\section*{Chemical potential of photons under Compton scattering}

\textbf{Conventions.} The photon gas is isotropic and homogeneous, with fixed volume $V$ and two polarisations. Its occupation number is $n$, and $x=h\nu/k_BT_e$, where $T_e$ is the electron temperature. The electrons are Maxwellian and non-relativistic, $h\nu\ll m_ec^2$, and Compton scattering is the one process that acts. Scattering time is measured by $dy=(k_BT_e/m_ec^2)\,n_e\sigma_Tc\,dt$, with electron density $n_e$ and Thomson cross-section $\sigma_T$. Under these premises the Kompaneets equation holds:
\begin{equation}
\frac{\partial n}{\partial y}=\frac{1}{x^2}\frac{\partial J}{\partial x},\qquad J=x^4\left(\frac{\partial n}{\partial x}+n+n^2\right).
\end{equation}
The number $\mu$ below is dimensionless. The thermodynamic chemical potential is $-\mu k_BT$, so positive $\mu$ means a negative chemical potential.

\subsection*{Problem 1: What is conserved, and what is stationary?}
Let $J$ vanish at $x\to0$ and $x\to\infty$. Show that the photon number is constant, and find the stationary spectra.

\textbf{Solution.} The mode density per volume is $8\pi\nu^2/c^3$, so the photon number is proportional to $\int\nu^2n\,d\nu$. At the instantaneous $T_e$ its rate of change is proportional to
\begin{equation}
\int_0^\infty x^2\frac{\partial n}{\partial y}\,dx=J(\infty)-J(0)=0 .
\end{equation}
This holds for varying $T_e$ too, if the time derivative is taken at fixed $\nu$.

In a stationary state $J$ is independent of $x$, and the boundary values make it zero. Hence
\begin{equation}
\frac{n'}{n(1+n)}=-1
\quad\Rightarrow\quad
\ln\frac{1+n}{n}=x+\mu
\quad\Rightarrow\quad
n=\frac{1}{e^{x+\mu}-1},
\end{equation}
with $\mu$ as the constant of integration. For $\mu<0$ this expression diverges at $x=-\mu$ and is negative below it. A physical spectrum on all $x>0$ therefore needs $\mu\ge0$.

\subsection*{Problem 2: Why does the gas move towards this spectrum?}
Keep $T_e$ fixed and consider the scaled free energy
\begin{equation}
\mathcal F=\int_0^\infty x^2\left[xn-(1+n)\ln(1+n)+n\ln n\right]dx .
\end{equation}
Show that scattering lowers it until the spectrum of Problem 1 is reached.

\textbf{Solution.} The derivative of the bracket with respect to $n$ is
\begin{equation}
\varphi=x-\ln\frac{1+n}{n},\qquad\text{and}\qquad J=x^4n(1+n)\,\varphi' .
\end{equation}
Insert the Kompaneets equation and integrate by parts. With $\varphi J\to0$ at both ends,
\begin{equation}
\frac{d\mathcal F}{dy}=\int_0^\infty\varphi\,\frac{\partial J}{\partial x}\,dx=-\int_0^\infty x^4n(1+n)\,\varphi'^2\,dx\le0 .
\end{equation}
The decrease stops when $\varphi'=0$, that is, when $\varphi=-\mu$ is constant. This is the Bose--Einstein spectrum of Problem 1. The second derivative of the bracket is $1/[n(1+n)]>0$, so $\mathcal F$ is convex and this spectrum is its minimum at the given photon number.

\subsection*{Problem 3: How do $N$ and $U$ depend on $T$ and $\mu$?}
In the final state $T_e=T$. Find the photon number $N$ and radiation energy $U$, and their first-order changes from a Planck spectrum.

\textbf{Solution.} Expand $n=\sum_{k\ge1}e^{-k(x+\mu)}$ and integrate term by term. With $\mathrm{Li}_s(z)=\sum_{k\ge1}z^k/k^s$ and $z=e^{-\mu}$,
\begin{equation}
N=16\pi V\left(\frac{k_BT}{hc}\right)^3\mathrm{Li}_3(z),\qquad
U=48\pi V\,\frac{(k_BT)^4}{(hc)^3}\,\mathrm{Li}_4(z).
\end{equation}
Since $d\,\mathrm{Li}_s(e^{-\mu})/d\mu=-\mathrm{Li}_{s-1}(e^{-\mu})$ and $\mathrm{Li}_s(1)=\zeta(s)$ for $s>1$, the first-order changes are
\begin{equation}
\frac{\delta N}{N}=3\,\frac{\delta T}{T}-\frac{\zeta(2)}{\zeta(3)}\,\mu,\qquad
\frac{\delta U}{U}=4\,\frac{\delta T}{T}-\frac{\zeta(3)}{\zeta(4)}\,\mu .
\end{equation}

\subsection*{Problem 4: Which $\mu$ follows from a small injection?}
A Planck gas receives $\delta N$ photons and radiation energy $\delta U$, then relaxes by scattering. The change in the electrons' energy is left out of the budget. Find $\mu$, and its sign when the photons are injected at a single $x_i$.

\textbf{Solution.} Subtract $4/3$ of the number equation from the energy equation. The temperature shift cancels:
\begin{equation}
D\equiv\frac{\delta U}{U}-\frac43\frac{\delta N}{N}
=\left[\frac{4\zeta(2)}{3\zeta(3)}-\frac{\zeta(3)}{\zeta(4)}\right]\mu .
\end{equation}
Call the inverse of the bracket $C$. Then
\begin{equation}
\mu=C\,D=1.401\left(\frac{\delta U}{U}-\frac43\frac{\delta N}{N}\right),
\end{equation}
provided $D\ge0$, as Problem 1 requires.

The mean photon energy of the Planck gas is $U/N=3\zeta(4)k_BT/\zeta(3)$. For photons injected at $x_i$, $\delta U=x_ik_BT\,\delta N$, and so
\begin{equation}
D=\frac{\delta N}{N}\left[\frac{\zeta(3)}{3\zeta(4)}\,x_i-\frac43\right].
\end{equation}
For $\delta N>0$ the sign changes at $x_c=4\zeta(4)/\zeta(3)=3.60$. Photons added above $x_c$ give positive $\mu$. Photons added below it give $D<0$, for which the formula would return a forbidden negative $\mu$.

\subsection*{Problem 5: Where do the surplus photons go?}
Let $D<0$. Show that no Bose--Einstein spectrum with $\mu\ge0$ can hold the given $N$ and $U$, and find the equilibrium state.

\textbf{Solution.} At fixed $V$ the ratio $N/U^{3/4}$ is independent of $T$ and proportional to $R=\mathrm{Li}_3/\mathrm{Li}_4^{3/4}$. Its slope is
\begin{equation}
\frac{d\ln R}{d\mu}=-\frac{\mathrm{Li}_2}{\mathrm{Li}_3}+\frac34\frac{\mathrm{Li}_3}{\mathrm{Li}_4}\le-\frac14\frac{\mathrm{Li}_3}{\mathrm{Li}_4}<0 ,
\end{equation}
where the Cauchy--Schwarz inequality $\mathrm{Li}_3^2\le\mathrm{Li}_2\,\mathrm{Li}_4$ was used. The ratio is thus largest at $\mu=0$. The injection changes $\ln(N/U^{3/4})$ by $-\frac34D>0$, which is beyond this maximum.

Now use entropy. If $N$ were free, the Planck spectrum would have the largest entropy at the given $U$. Take that spectrum and put the surplus $N_0$ into modes with $\nu\to0$. The energy of the surplus tends to zero and its entropy is not negative, so the state approaches the upper bound while it has the required $N$ and $U$. The equilibrium is a Planck spectrum with $\mu=0$ plus a pile-up at zero frequency:
\begin{equation}
\frac{N_0}{N}=\frac{\delta N}{N}-\frac34\frac{\delta U}{U}=-\frac34\,D .
\end{equation}

The Kompaneets equation shows the channel for this transfer. A positive $J$ is a photon current towards low $x$. For $n\simeq1/x$, the low-frequency Planck form, $J\to0$ at $x\to0$. For $n\simeq b/x^2$ with $b>0$, however,
\begin{equation}
J=b^2-2bx+bx^2\;\longrightarrow\;b^2 .
\end{equation}
The integral $\int x^2n\,dx$ over $x>0$ then falls at the rate $b^2$ per unit $y$. The total number is conserved once the photons at $x=0$ are counted.

\subsection*{Problem 6: What does the observational bound permit?}
For the cosmic background radiation at 2.725 K, an observational bound places $\mu$ below 9 × 10⁻⁵. Assume that energy was added without photons, $\delta N=0$, and that scattering then produced a Bose--Einstein spectrum. Find the largest permitted energy injection, the chemical potential at the bound, and the frequency at which the distortion changes sign.

\textbf{Solution.} First, the present temperature may be used even if the injection happened earlier. When free expansion stretches all wavelengths by one factor, $\nu$ and $T$ fall together. The spectrum as a function of $h\nu/k_BT$ stays the same, and so do $\mu$ and $\delta U/U$.

\emph{Energy.} With $\delta N=0$, Problem 4 gives
\begin{equation}
\frac{\delta U}{U}=\frac{\mu}{C}.
\end{equation}
The fractional injection must therefore lie below 6.43 × 10⁻⁵. The full expressions of Problem 3, solved at constant $N$, give the same limit to within one part in a thousand. The Planck energy density is
\begin{equation}
\frac UV=48\pi\zeta(4)\,\frac{(k_BT)^4}{(hc)^3},
\end{equation}
which is 0.260 MeV\,m$^{-3}$. Scaled to the present temperature, the added energy is at most 16.7 eV\,m$^{-3}$.

\emph{Chemical potential.} At the bound, $-\mu k_BT$ lies 21.1 neV below zero.

\emph{Sign change.} Constant $N$ fixes the temperature rise through Problem 3:
\begin{equation}
\frac{\delta T}{T}=\frac{\zeta(2)}{3\zeta(3)}\,\mu .
\end{equation}
At the bound this is a rise of 0.112 mK. Relative to the initial Planck spectrum, at fixed frequency,
\begin{equation}
\delta n=n(1+n)\left(x\,\frac{\delta T}{T}-\mu\right).
\end{equation}
The distortion vanishes at $x=3\zeta(3)/\zeta(2)=2.19$, which is 124 GHz at the present temperature. Photons are missing below this frequency and in excess above it, as expected when a fixed number of photons carries more energy.

Which frequencies lose photons, and which gain them? The plot shows $x^2\,\delta n/\mu$, which is proportional to the change in photon number per frequency interval, for $\delta N=0$ and a present temperature of 2.725 K. The deficit is deepest towards zero frequency, while the excess forms a broad hump above the sign change; the two areas are equal because $N$ is fixed.

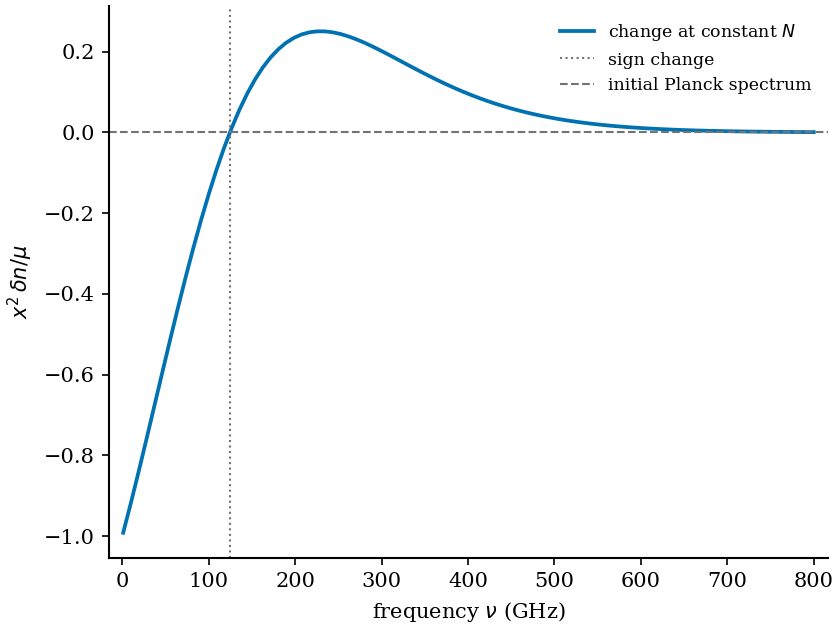

\emph{Added photons.} If photons are injected as well, the threshold $x_c$ of Problem 4 corresponds to 204 GHz on the same scale. Injection below it, with no other heating, leads to the pile-up of Problem 5 and leaves $\mu=0$ at nonzero frequencies. An upper bound on positive $\mu$ then sets no limit on $\delta N$ within this number-conserving model.